# Heat captured by a via at the end of a wiring line

**Model and conventions.** A straight metal line has length $L$, width $w$, thickness $t$ and thermal conductivity $k_m$. It lies on a dielectric film of thickness $h$ and conductivity $k_d$, and the film lies on a substrate of fixed temperature.

- $x$ runs along the line, from the via at $x=0$ to the free end at $x=L$.
- $\theta(x)$ is the temperature of the line above that of the substrate, taken as uniform over the cross-section of the line.
- Heat crosses the film straight down, over the footprint of the line. The top, the sides and the free end of the line pass no heat.
- The line is heated with a constant power $p$ per unit length. The state is steady, and both conductivities are independent of temperature.
- An ideal via holds its end of the line at substrate temperature: $\theta(0)=0$.
- The captured fraction $f$ is the heat flowing into the via divided by the total heat $pL$.

## Problem 1. The heat balance and its length

Derive the equation for $\theta(x)$ and find the length that governs it.

**Solution.** The heat current in the line toward $+x$ is
$$J(x)=-k_m w t\,\theta'(x).$$
The film carries a flux $k_d\theta/h$ downward, so a slice of length $dx$ loses $(k_d w/h)\,\theta\,dx$ to the substrate. In the steady state the heat put into the slice equals the heat leaving it:
$$p\,dx = J(x+dx)-J(x)+\frac{k_d w}{h}\,\theta\,dx .$$
Dividing by $dx$ and inserting $J$ gives
$$k_m w t\,\theta''-\frac{k_d w}{h}\,\theta+p=0 .$$
Multiplication by $h/(k_d w)$ turns this into
$$s^2\theta''-\theta+\theta_\infty=0,\qquad s=\sqrt{\frac{k_m t h}{k_d}},\qquad \theta_\infty=\frac{p h}{k_d w}.$$
The constant $\theta_\infty$ is the temperature rise of a line without a via, since $\theta=\theta_\infty$ solves the equation with no heat current at either end. The length $s$ does not contain $w$, because the conductance along the line and the conductance into the film are both proportional to the width.

## Problem 2. The temperature profile

Solve the balance for an ideal via at $x=0$ and an insulated end at $x=L$.

**Solution.** The general solution, written about the free end, is
$$\theta=\theta_\infty+A\cosh\frac{L-x}{s}+B\sinh\frac{L-x}{s}.$$
At the free end $\theta'(L)=-B/s$. This must vanish, so $B=0$. At the via, $\theta(0)=0$ requires $A=-\theta_\infty/\cosh(L/s)$. With the abbreviation $u=L/s$,
$$\theta(x)=\theta_\infty\left[1-\frac{\cosh\big((L-x)/s\big)}{\cosh u}\right].$$
The slope is
$$\theta'(x)=\frac{\theta_\infty}{s}\,\frac{\sinh\big((L-x)/s\big)}{\cosh u},$$
which is positive for $x<L$. The hottest point is therefore the free end, with
$$\theta(L)=\theta_\infty\left(1-\frac{1}{\cosh u}\right).$$

## Problem 3. The captured fraction

Find the heat flowing into the via, and confirm the answer by adding up the heat that crosses the film.

**Solution.** Heat enters the via in the direction $-x$, so its rate is
$$Q_v=-J(0)=k_m w t\,\theta'(0)=\frac{k_m w t\,\theta_\infty}{s}\tanh u .$$
The definitions of Problem 1 give $k_m w t\,\theta_\infty=p\,k_m t h/k_d=p s^2$. Hence
$$Q_v=p s\tanh\frac{L}{s},\qquad f=\frac{Q_v}{pL}=\frac{\tanh(L/s)}{L/s}.$$
The heat crossing the film is
$$Q_d=\frac{k_d w}{h}\int_0^L\theta\,dx=p\int_0^L\frac{\theta}{\theta_\infty}\,dx=p\,(L-s\tanh u).$$
The sum $Q_v+Q_d$ equals $pL$, so the two paths account for all the heat.

## Problem 4. Short lines, long lines and the effect of each parameter

Find the limits of $f$, and show how $f$ responds to $L$, $k_m$, $t$, $h$ and $k_d$.

**Solution.** For small $u$ the series of the hyperbolic tangent gives
$$f=1-\frac{u^2}{3}+\frac{2u^4}{15}-\dots$$
The via takes all the heat in the limit $u\to0$. For $u\to\infty$, $\tanh u\to1$, so $f u\to1$ and $Q_v\to ps$. A long line thus delivers to its via the heat generated in a length $s$.

The captured fraction stays close to 1 for lines much shorter than $s$ and follows $s/L$ for much longer ones; it lies farthest below these limits where they meet, at $L=s$, with $f=$ 0.762. The plot shows $f$ for one ideal via against $L/s$, the only parameter, on logarithmic axes, together with the smaller of the two limits.

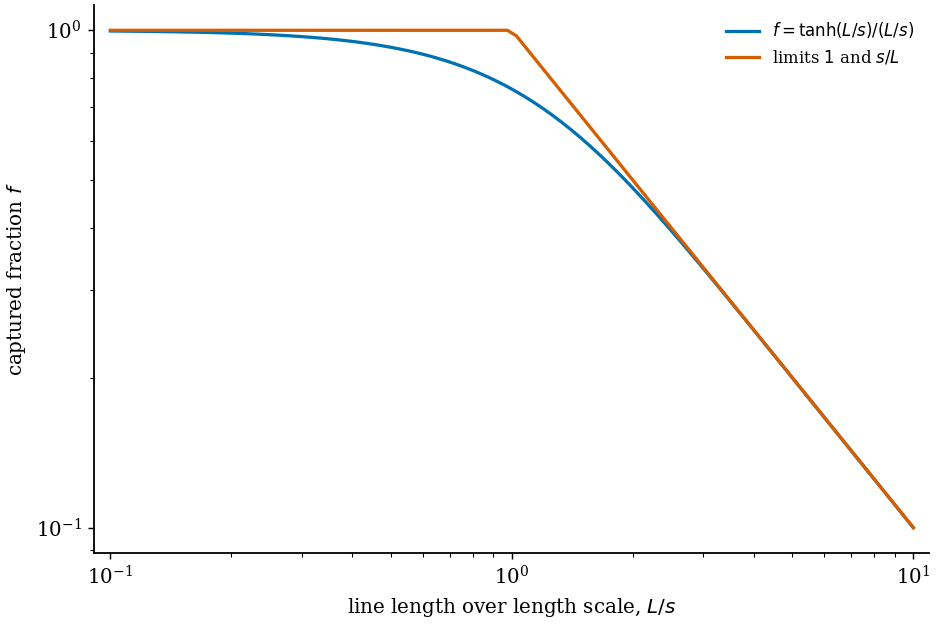

The logarithmic derivative is
$$\frac{d\ln f}{d\ln u}=\frac{2u}{\sinh 2u}-1 .$$
All terms in the series of $\sinh y$ are positive for $y>0$ and the first one is $y$, so $\sinh y>y$. The derivative therefore lies between $-1$ and $0$, and $f$ falls steadily as $u$ grows. Since $u=L\sqrt{k_d/(k_m t h)}$, the fraction falls with $L$ and $k_d$ and rises with $k_m$, $t$ and $h$. For the film conductivity,
$$\frac{\partial\ln f}{\partial\ln k_d}=\frac12\left(\frac{2u}{\sinh 2u}-1\right),$$
which lies between $-\tfrac12$ and $0$. A film that conducts less sends a larger share through the via.

The heat $Q_v=ps\tanh(L/s)$, in contrast to the share, rises with $L$ at fixed $p$ and stays below $ps$.

## Problem 5. Where the via's heat comes from

A power $P$ enters the line at the single point $x=a$. Find the share $\varphi(a)$ that reaches the via, recover $f$ from it, and find how much of the via's heat is generated within a distance $d\le L$ of the via when heating is uniform.

**Solution.** Away from the source, $s^2\theta''=\theta$. The boundary conditions select
$$\theta=C\sinh\frac{x}{s}\ \ (x<a),\qquad \theta=D\cosh\frac{L-x}{s}\ \ (x>a).$$
Define the conductance $G=k_m w t/s$. Continuity of temperature and conservation of heat at $x=a$ require
$$C\sinh\frac{a}{s}-D\cosh\frac{L-a}{s}=0,\qquad C\cosh\frac{a}{s}+D\sinh\frac{L-a}{s}=\frac{P}{G}.$$
The determinant of this system is
$$\sinh\frac as\sinh\frac{L-a}{s}+\cosh\frac as\cosh\frac{L-a}{s}=\cosh u,$$
so
$$C=\frac{P}{G}\,\frac{\cosh\big((L-a)/s\big)}{\cosh u}.$$
The heat into the via is $k_m w t\,\theta'(0)=GC$, and therefore
$$\varphi(a)=\frac{\cosh\big((L-a)/s\big)}{\cosh u}.$$
The balance is linear, so uniform heating is a superposition of equal point sources. Its captured fraction is the mean of $\varphi$:
$$f=\frac1L\int_0^L\varphi(a)\,da=\frac{\tanh u}{u}.$$
This agrees with Problem 3 and does not use the profile of the uniformly heated line.

The part of the via's heat generated between $0$ and $d$ is
$$g(d)=\frac{\int_0^d\varphi\,da}{\int_0^L\varphi\,da}=1-\frac{\sinh\big((L-d)/s\big)}{\sinh(L/s)}.$$
A hot spot at the free end delivers the share $\varphi(L)=1/\cosh u$, the smallest along the line.

## Problem 6. Mean temperature and effective film conductivity

Express the mean temperature rise of the line through $f$. Then find the conductivity $k_{\text{eff}}$ that a film of the same thickness, without a via, would need to give the same mean rise.

**Solution.** The heat crossing the film is proportional to the mean rise $\bar\theta$:
$$Q_d=\frac{k_d w L}{h}\,\bar\theta .$$
It also equals $(1-f)\,pL$. Equating the two gives
$$\bar\theta=(1-f)\,\frac{p h}{k_d w}=(1-f)\,\theta_\infty .$$
Without a via the mean rise on the substitute film is $ph/(k_{\text{eff}}w)$. Setting this equal to $\bar\theta$ yields
$$k_{\text{eff}}=\frac{k_d}{1-f}.$$
The step used the heat balance and the definition of $f$, not the form of $f$. The relation therefore holds for any via arrangement once its own total captured fraction is inserted. The value of $k_{\text{eff}}$ depends on $L$ through $f$, so it describes the film together with its line and via.

## Problem 7. A via at each end

Both ends of the line now meet ideal vias. Find the total captured fraction $f_2$ and compare it with $f$.

**Solution.** The arrangement is symmetric about $x=L/2$, so no heat crosses the midpoint. Each half is a line of length $L/2$ with one ideal via and one insulated end. Problem 3 gives
$$f_2=\frac{\tanh(u/2)}{u/2}.$$
With $\tanh u=2\tanh(u/2)/\big(1+\tanh^2(u/2)\big)$,
$$\frac{f_2}{f}=1+\tanh^2\frac u2 .$$
The second via adds little to the total when $u\to0$, where the ratio tends to 1, and doubles it when $u\to\infty$.

## Problem 8. A via with thermal resistance

The single via now has a thermal resistance $R_v$ between the line end and the substrate, and the end face of the line is isothermal. Find the captured fraction $f_R$.

**Solution.** The end of the line is at $\theta_0=R_vQ_v$. The solution with this end value and an insulated far end is
$$\theta=\theta_\infty-(\theta_\infty-\theta_0)\,\frac{\cosh\big((L-x)/s\big)}{\cosh u}.$$
The heat into the via is
$$Q_v=k_m w t\,\theta'(0)=G(\theta_\infty-R_vQ_v)\tanh u .$$
Solving for $Q_v$ and using $G\theta_\infty=ps$,
$$Q_v=\frac{ps\tanh u}{1+GR_v\tanh u},\qquad f_R=\frac{f}{1+GR_v\tanh u}.$$
The ideal result returns for $R_v\to0$. The captured fraction is half the ideal one when $R_v=1/(G\tanh u)$, which is the resistance the line itself presents at its end.

## Problem 9. A thin copper line on a porous low-permittivity film

A model copper line has $L=$ 10000 nm, $w=$ 2000 nm and $t=$ 100 nm. The porous film below it has $h=$ 200 nm. The heating is $p=$ 100 W/m. The conductivities are assumed parameters: $k_m=$ 200 W/(m K) for the line and $k_d=$ 0.2 W/(m K) for the porous film.

(a) Find the fraction captured by an ideal via, and the temperatures.
(b) Find the line length at which via and film share the heat equally.
(c) Replace the porous film by a denser one with an assumed conductivity of 0.8 W/(m K).
(d) Add a second ideal via. Separately, give the single via an assumed resistance of 20000 K/W.

**Solution (a).** The length scale is
$$s=\sqrt{k_m t h/k_d},$$
which gives $s=$ 4470 nm and $u=L/s=$ 2.24. The captured fraction is
$$f=\frac{\tanh u}{u},$$
with the value 0.437. Of the total heat of 0.00100 W, the via receives 4.37 × 10⁻⁴ W and the film the rest.

Without a via the line would be $\theta_\infty=$ 50 K above the substrate. With the via the mean rise is 28.1 K, and the free end is at 39.4 K. The effective film conductivity is $k_{\text{eff}}=$ 0.355 W/(m K). Of the heat entering the via, the fraction $g(s)=$ 0.659 is generated within one length $s$ of it.

The same line and film, with other lengths at the same $p$, give:

| $L$ (nm) | $L/s$ | $f$ | heat into via (W) | mean rise (K) |
|---|---|---|---|---|
| 2000 | 0.447 | 0.938 | 1.88 × 10⁻⁴ | 3.09 |
| 5000 | 1.12 | 0.722 | 3.61 × 10⁻⁴ | 13.9 |
| 10000 | 2.24 | 0.437 | 4.37 × 10⁻⁴ | 28.1 |
| 20000 | 4.47 | 0.224 | 4.47 × 10⁻⁴ | 38.8 |
| 50000 | 11.2 | 0.0894 | 4.47 × 10⁻⁴ | 45.5 |

Down the table the share falls while the heat into the via rises toward its bound $ps=$ 4.47 × 10⁻⁴ W, as Problem 4 requires.

**Solution (b).** Equal sharing means $\tanh u=u/2$ with $u>0$. Because $f$ falls steadily from 1 to 0, there is one such root, $u=$ 1.915. The corresponding length is 8560 nm. The line of part (a) is longer, so the film carries more than half of its heat.

**Solution (c).** The denser film shortens the length scale to $s=$ 2240 nm, and the captured fraction drops to 0.224. The mean rise becomes 9.71 K. The porous film thus sends a larger share through the via, yet leaves the line hotter: in $\bar\theta=(1-f)\theta_\infty$ the larger $\theta_\infty$ outweighs the smaller $1-f$.

**Solution (d).** On the porous film, two ideal vias together capture 0.722 of the heat, which is 1.65 times the share of one. The mean rise falls to 13.9 K.

For the single resistive via, $G=k_m w t/s=$ 8.94 × 10⁻⁶ W/K and $GR_v\tanh u=$ 0.175. The captured fraction is then $f_R=$ 0.372, and the mean rise is 31.4 K.

These values belong to the model with its assumed conductivities and via resistance. For any other values that keep the premises, the share of an ideal end via follows from the single ratio $L/s$:
$$f=\frac{\tanh(L/s)}{L/s},\qquad s=\sqrt{\frac{k_m t h}{k_d}} .$$